\section*{Minimum collision number for backscattering a heavy ion}

\textbf{Premises and conventions.} An ion of mass $M_1$ enters a target of atoms of mass $M_2<M_1$. Write
\begin{equation}
\mu=\frac{M_2}{M_1},\qquad 0<\mu<1 .
\end{equation}
Motion is non-relativistic. Each collision is elastic, involves one target atom, and is complete before the next begins. The struck atom is free and at rest beforehand. Between collisions the ion flies straight at constant speed. Recoils take no further part.

The deflection $\vartheta\in[0,\pi]$ is the angle between the ion velocities before and after one collision, in the laboratory frame. ``Outward'' means a positive velocity component along the outward surface normal, evaluated inside the target, before any surface barrier acts.

\subsection*{Problem 1: which final velocities are allowed?}
An ion of velocity $\mathbf v$ hits an atom at rest and leaves with velocity $\mathbf v'$. Eliminate the recoil velocity $\mathbf w$ and find the relation between $x=v'/v$ and $\vartheta$. Describe the set of allowed $\mathbf v'$.

\textbf{Solution.} Divide momentum and energy conservation by $M_1$ and $M_1/2$:
\begin{equation}
\mathbf v=\mathbf v'+\mu\mathbf w,\qquad v^2=v'^2+\mu w^2 .
\label{cons}
\end{equation}
The first gives $\mathbf w=(\mathbf v-\mathbf v')/\mu$. Insert it in the second and multiply by $\mu$:
\begin{equation}
\mu v^2=\mu v'^2+v^2-2\,\mathbf v\cdot\mathbf v'+v'^2 .
\end{equation}
With $\mathbf v\cdot\mathbf v'=vv'\cos\vartheta$ and division by $v^2$,
\begin{equation}
(1+\mu)x^2-2x\cos\vartheta+(1-\mu)=0 .
\label{quad}
\end{equation}
Completing the square in vector form gives
\begin{equation}
\left|\mathbf v'-\frac{\mathbf v}{1+\mu}\right|=\frac{\mu v}{1+\mu}.
\label{sphere}
\end{equation}
The allowed $\mathbf v'$ end on a sphere. Its centre is the centre-of-mass velocity, at distance $v/(1+\mu)$ from the origin. Its radius is smaller by the factor $\mu$, so the origin lies outside the sphere. The ion therefore keeps a nonzero speed, and its direction after the collision is defined.

\subsection*{Problem 2: the largest deflection}
Find the largest $\vartheta$ compatible with \eqref{quad}, and the fraction of the ion energy left at that deflection.

\textbf{Solution.} Since $x>0$, solve \eqref{quad} for the cosine:
\begin{equation}
\cos\vartheta=\frac12\left[(1+\mu)x+\frac{1-\mu}{x}\right].
\end{equation}
Both terms in the bracket are positive. The inequality of arithmetic and geometric means gives
\begin{equation}
\cos\vartheta\ \ge\ \sqrt{(1+\mu)(1-\mu)}=\sqrt{1-\mu^2}.
\end{equation}
The cosine is positive, so $\vartheta<\pi/2$, and $\sin\vartheta\le\mu$. Hence
\begin{equation}
\boxed{\ \vartheta\le\vartheta_m=\arcsin\mu=\arcsin\frac{M_2}{M_1}\ }
\label{thm}
\end{equation}
Equality requires the two terms to be equal, which fixes the remaining energy fraction:
\begin{equation}
\eta=x^2=\frac{1-\mu}{1+\mu}=\frac{M_1-M_2}{M_1+M_2}.
\label{eta}
\end{equation}
The speed $v$ has dropped out of \eqref{thm}. The same limit holds at every collision, however much energy the ion has already lost.

In the picture of \eqref{sphere}, $\vartheta_m$ is the angle between $\mathbf v$ and a tangent from the origin to the sphere: its sine is radius over centre distance, which is $\mu$.

\subsection*{Problem 3: is the limit reached?}
Treat ion and atom as smooth hard spheres whose centres are a distance $D$ apart at contact. Let $\psi$ be the angle between $\mathbf v$ and the line from the ion centre to the atom centre at contact. Find $\vartheta(\psi)$ and the impact parameter $b$ that gives $\vartheta_m$. Show that every deflection from 0 to $\vartheta_m$ occurs.

\textbf{Solution.} The impulse acts along the line of centres, with unit vector $\mathbf n$. So $\mathbf w=w\mathbf n$ and $\mathbf v'=\mathbf v-\mu w\mathbf n$. Energy conservation in \eqref{cons} becomes
\begin{equation}
0=-2\mu wv\cos\psi+\mu^2w^2+\mu w^2
\quad\Rightarrow\quad
w=\frac{2v\cos\psi}{1+\mu}.
\end{equation}
The root $w=0$ is the case without a collision. The components of $\mathbf v'$ along and across $\mathbf v$ are
\begin{equation}
\frac{v'_\parallel}{v}=1-\frac{2\mu\cos^2\psi}{1+\mu},\qquad
\frac{v'_\perp}{v}=\frac{2\mu\sin\psi\cos\psi}{1+\mu},
\end{equation}
where the transverse component points away from the struck atom. Double-angle formulas give
\begin{equation}
\tan\vartheta=\frac{\mu\sin2\psi}{1-\mu\cos2\psi}.
\label{hard}
\end{equation}
At $\cos2\psi=\mu$ this equals $\mu/\sqrt{1-\mu^2}=\tan\vartheta_m$: the limit is reached. There
\begin{equation}
b_m=D\sin\psi_m=D\sqrt{\frac{1-\mu}{2}} .
\label{bm}
\end{equation}
As $\psi$ grows from $\psi_m$ to $\pi/2$, the right side of \eqref{hard} goes continuously from $\tan\vartheta_m$ to 0. By the intermediate value theorem every deflection between occurs. A head-on hit, $\psi=0$, gives $\vartheta=0$: the heavy ion goes straight on.

\subsection*{Problem 4: adding up deflections}
An ion makes $n$ collisions with deflections $\vartheta_1,\dots,\vartheta_n$, in planes that may differ. Show that the angle $\Theta$ between its first and last directions satisfies
\begin{equation}
\Theta\le\vartheta_1+\dots+\vartheta_n .
\label{tri}
\end{equation}

\textbf{Solution.} Take two collisions first. Let $\mathbf a,\mathbf b,\mathbf c$ be the unit vectors of the three successive directions. Split the outer two along and across the middle one:
\begin{equation}
\mathbf a=\cos\vartheta_1\,\mathbf b+\sin\vartheta_1\,\mathbf p,\qquad
\mathbf c=\cos\vartheta_2\,\mathbf b+\sin\vartheta_2\,\mathbf q,
\end{equation}
with unit vectors $\mathbf p,\mathbf q$ perpendicular to $\mathbf b$. Since $\mathbf p\cdot\mathbf q\ge-1$ and the sines are not negative,
\begin{equation}
\cos\Theta=\mathbf a\cdot\mathbf c\ \ge\ \cos\vartheta_1\cos\vartheta_2-\sin\vartheta_1\sin\vartheta_2=\cos(\vartheta_1+\vartheta_2).
\end{equation}
If $\vartheta_1+\vartheta_2\le\pi$, the cosine decreases over the whole interval concerned and $\Theta\le\vartheta_1+\vartheta_2$. If the sum exceeds $\pi$, the claim follows from $\Theta\le\pi$. Applying the step to one more collision at a time proves \eqref{tri}.

Equality holds when all turns lie in one plane, have the same sense, and add up to at most $\pi$.

\subsection*{Problem 5: the minimum collision number}
The ion enters along the inward normal. Find the smallest number of collisions after which it can move outward. Then generalise to an angle of incidence $\alpha$ from the normal, $0\le\alpha<\pi/2$.

\textbf{Solution.} \emph{Necessary.} Outward motion means $\Theta>\pi/2$. By \eqref{tri} and \eqref{thm}, $\Theta\le n\vartheta_m$. Hence
\begin{equation}
\boxed{\ n>\frac{\pi/2}{\arcsin(M_2/M_1)}\ }
\label{main}
\end{equation}
The inequality is strict. If $n\vartheta_m=\pi/2$, the best the ion can do is to move parallel to the surface.

\emph{Sufficient.} Let $n$ satisfy \eqref{main} and let the positions of the target atoms be free to choose. Give each collision the same deflection $\vartheta=\min(\vartheta_m,\pi/n)$, in one plane and with one sense. Problem 3 supplies an impact parameter for it. The total turn is $\min(n\vartheta_m,\pi)$, which exceeds $\pi/2$ and does not exceed $\pi$. The ion moves outward. The smallest integer is therefore
\begin{equation}
n_{\min}=\left\lfloor\frac{\pi}{2\vartheta_m}\right\rfloor+1 .
\label{nmin}
\end{equation}

\emph{Mass-ratio form.} Both $\vartheta_m$ and $\pi/(2n)$ lie between 0 and $\pi/2$ for $n\ge2$, where the sine increases. So \eqref{main} is equivalent to
\begin{equation}
\mu>\sin\frac{\pi}{2n}.
\label{thr}
\end{equation}
For $n=1$ this would need $\mu>1$, so one collision does not suffice. The next thresholds are:

\begin{center}
\begin{tabular}{cc}
$n$ & $M_2/M_1$ must exceed\\ \hline
2 & 0.707\\
3 & 0.500\\
4 & 0.383\\
5 & 0.309
\end{tabular}
\end{center}

\emph{Oblique incidence.} The initial direction makes the angle $\alpha$ with the inward normal. Outward directions make more than $\pi/2$ with it. By the triangle inequality for angles, the ion must turn by more than $\pi/2-\alpha$:
\begin{equation}
n\,\vartheta_m>\frac{\pi}{2}-\alpha .
\label{obl}
\end{equation}
The same construction shows sufficiency if the turns lie in the plane of incidence and lead towards the surface. The final angle from the inward normal is then $\alpha+\min(n\vartheta_m,\pi)$, which lies between $\pi/2$ and $3\pi/2$.

\subsection*{Problem 6: how much energy can the ion keep?}
At normal incidence, let $n$ satisfy \eqref{main}. Find the least upper bound of $E_n/E_0$, the energy fraction left to an ion that moves outward after $n$ collisions.

\textbf{Solution.} Equation \eqref{quad} has two roots for a given deflection. The larger one gives the energy fraction
\begin{equation}
K(\vartheta)=\left[\frac{\cos\vartheta+\sqrt{\mu^2-\sin^2\vartheta}}{1+\mu}\right]^2 .
\label{K}
\end{equation}
It belongs to the more glancing of the two hits. Let $f=\ln K$. Differentiation gives, for $0\le\vartheta<\vartheta_m$,
\begin{equation}
f'=-\frac{2\sin\vartheta}{\sqrt{\mu^2-\sin^2\vartheta}},\qquad
f''=-\frac{2\mu^2\cos\vartheta}{(\mu^2-\sin^2\vartheta)^{3/2}}<0 .
\end{equation}
So $f$ decreases and is strictly concave, and by continuity this extends to $\vartheta_m$. Jensen's inequality, with the mean deflection $\bar\vartheta$, yields
\begin{equation}
\ln\frac{E_n}{E_0}\le\sum_{k=1}^{n}f(\vartheta_k)\le n f(\bar\vartheta).
\end{equation}
Outward motion requires $\bar\vartheta>\pi/(2n)$, and $f$ decreases, so
\begin{equation}
\frac{E_n}{E_0}<\left[K\!\left(\frac{\pi}{2n}\right)\right]^n .
\label{Ebound}
\end{equation}
Equal coplanar deflections slightly above $\pi/(2n)$ come arbitrarily close to the right side. It is the least upper bound, approached as the exit direction becomes parallel to the surface.

The bound rises with $n$. Indeed $f(0)=0$ and strict concavity give
\begin{equation}
f\!\left(\frac{\pi}{2(n+1)}\right)>\frac{n}{n+1}\,f\!\left(\frac{\pi}{2n}\right),
\end{equation}
and multiplication by $n+1$ shows the increase. The smallest collision number thus does not give the largest possible energy.

\subsection*{Problem 7: Kr$^+$ on Ti}
A $^{84}$Kr$^+$ ion of mass 83.911 amu and energy 1000 eV enters a target of $^{48}$Ti atoms of mass 47.948 amu along the normal.
\begin{enumerate}
\item[(a)] Find the minimum collision number.
\item[(b)] Follow an ion that takes the largest deflection each time, in one plane and with one sense.
\item[(c)] Bound the energy of an outward-moving ion after three and after four collisions.
\item[(d)] Does the number change for other isotopes, with Kr$^+$ masses from 77.920 to 85.910 amu and Ti masses from 45.953 to 49.945 amu, mixed in the target?
\item[(e)] From which angle of incidence do two collisions, or one, suffice for the pair in (a)?
\end{enumerate}

\textbf{Solution.} (a) The mass ratio is $\mu=$ 0.5714. Equation \eqref{thm} gives $\vartheta_m=$ 34.8$^\circ$, and
\begin{equation}
\frac{\pi/2}{\vartheta_m}=2.58\quad\Rightarrow\quad n_{\min}=3 .
\end{equation}
The ratio lies between the thresholds for three and for two collisions in the table of Problem 5, as it must.

The curves for two and three collisions lie on opposite sides of the right angle at the mass ratio of $^{84}$Kr on $^{48}$Ti. Plotted against $M_2/M_1$ is the largest total turn, $\min(n\vartheta_m,\pi)$, for $n=1$ to 4; at normal incidence the ion can move outward only where a curve is above the horizontal line. The crossings for $n=2$, 3 and 4 are the thresholds of \eqref{thr}, while the curve for $n=1$ stays below the line for every $M_2<M_1$.

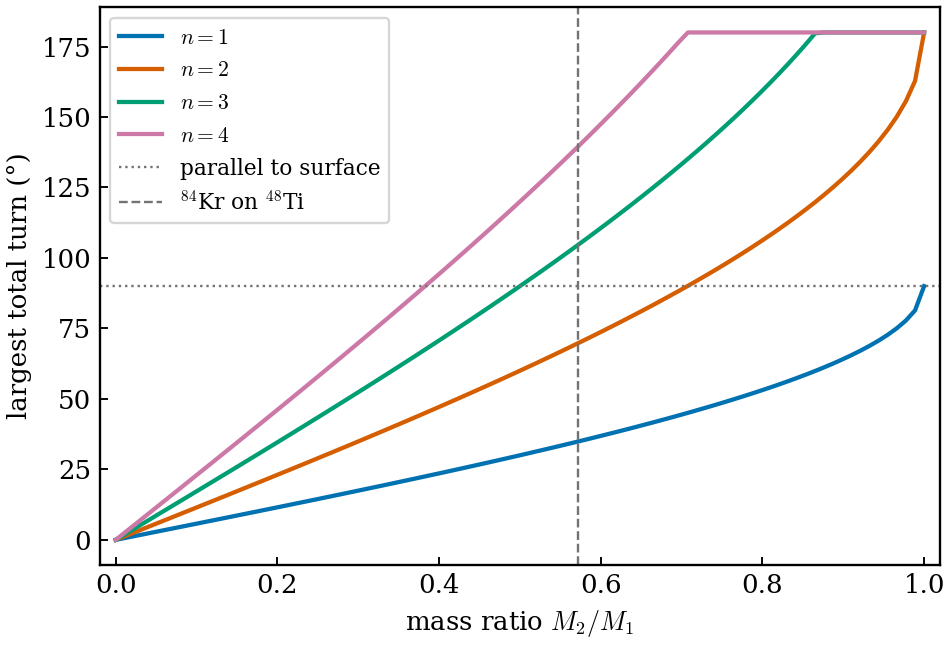

(b) After $k$ collisions the direction is turned by $k\vartheta_m$ and the energy is $\eta^kE_0$, with $\eta=$ 0.273 from \eqref{eta}. The inward component of the unit direction vector is $\cos k\vartheta_m$.

\begin{center}
\begin{tabular}{cccc}
$k$ & turn ($^\circ$) & energy (eV) & inward component\\ \hline
1 & 34.8 & 273 & 0.821\\
2 & 69.7 & 74.4 & 0.347\\
3 & 105 & 20.3 & −0.251
\end{tabular}
\end{center}

The inward component changes sign at the third collision. In the hard-sphere model each of these hits has $b_m/D=$ 0.463 by \eqref{bm}.

(c) For $n=3$ the limiting deflection is $\pi/6$ per collision. Equation \eqref{Ebound} gives
\begin{equation}
\frac{E_3}{E_0}<\left[K\!\left(\frac{\pi}{6}\right)\right]^3=0.148,
\end{equation}
so the ion moves outward with less than 148 eV. For $n=4$ the bound is 294 eV. Both exceed the energy in the last row of (b): $K$ in \eqref{K} decreases with the deflection, so $K(\pi/6)>K(\vartheta_m)=\eta$, and the bound rises with $n$.

(d) In the stated mass ranges $\vartheta_m$ is smallest for the lightest Ti atom with the heaviest ion, and largest for the opposite pair:
\begin{equation}
32.3^\circ\le\vartheta_m\le 39.9^\circ .
\end{equation}
In a mixed target the limits of the single collisions add. Two of them give at most 79.7$^\circ$, less than a right angle. Three can give at least 97.0$^\circ$, more than a right angle. The minimum remains three for every such mixture.

(e) By \eqref{obl}, two collisions suffice for
\begin{equation}
\alpha>\frac{\pi}{2}-2\vartheta_m,\quad\text{that is, above } 20.3^\circ,
\end{equation}
and one suffices for $\alpha>\pi/2-\vartheta_m$, that is, above 55.2$^\circ$. At normal incidence, under the stated premises, a Kr$^+$ ion needs at least three collisions with Ti atoms to move outward.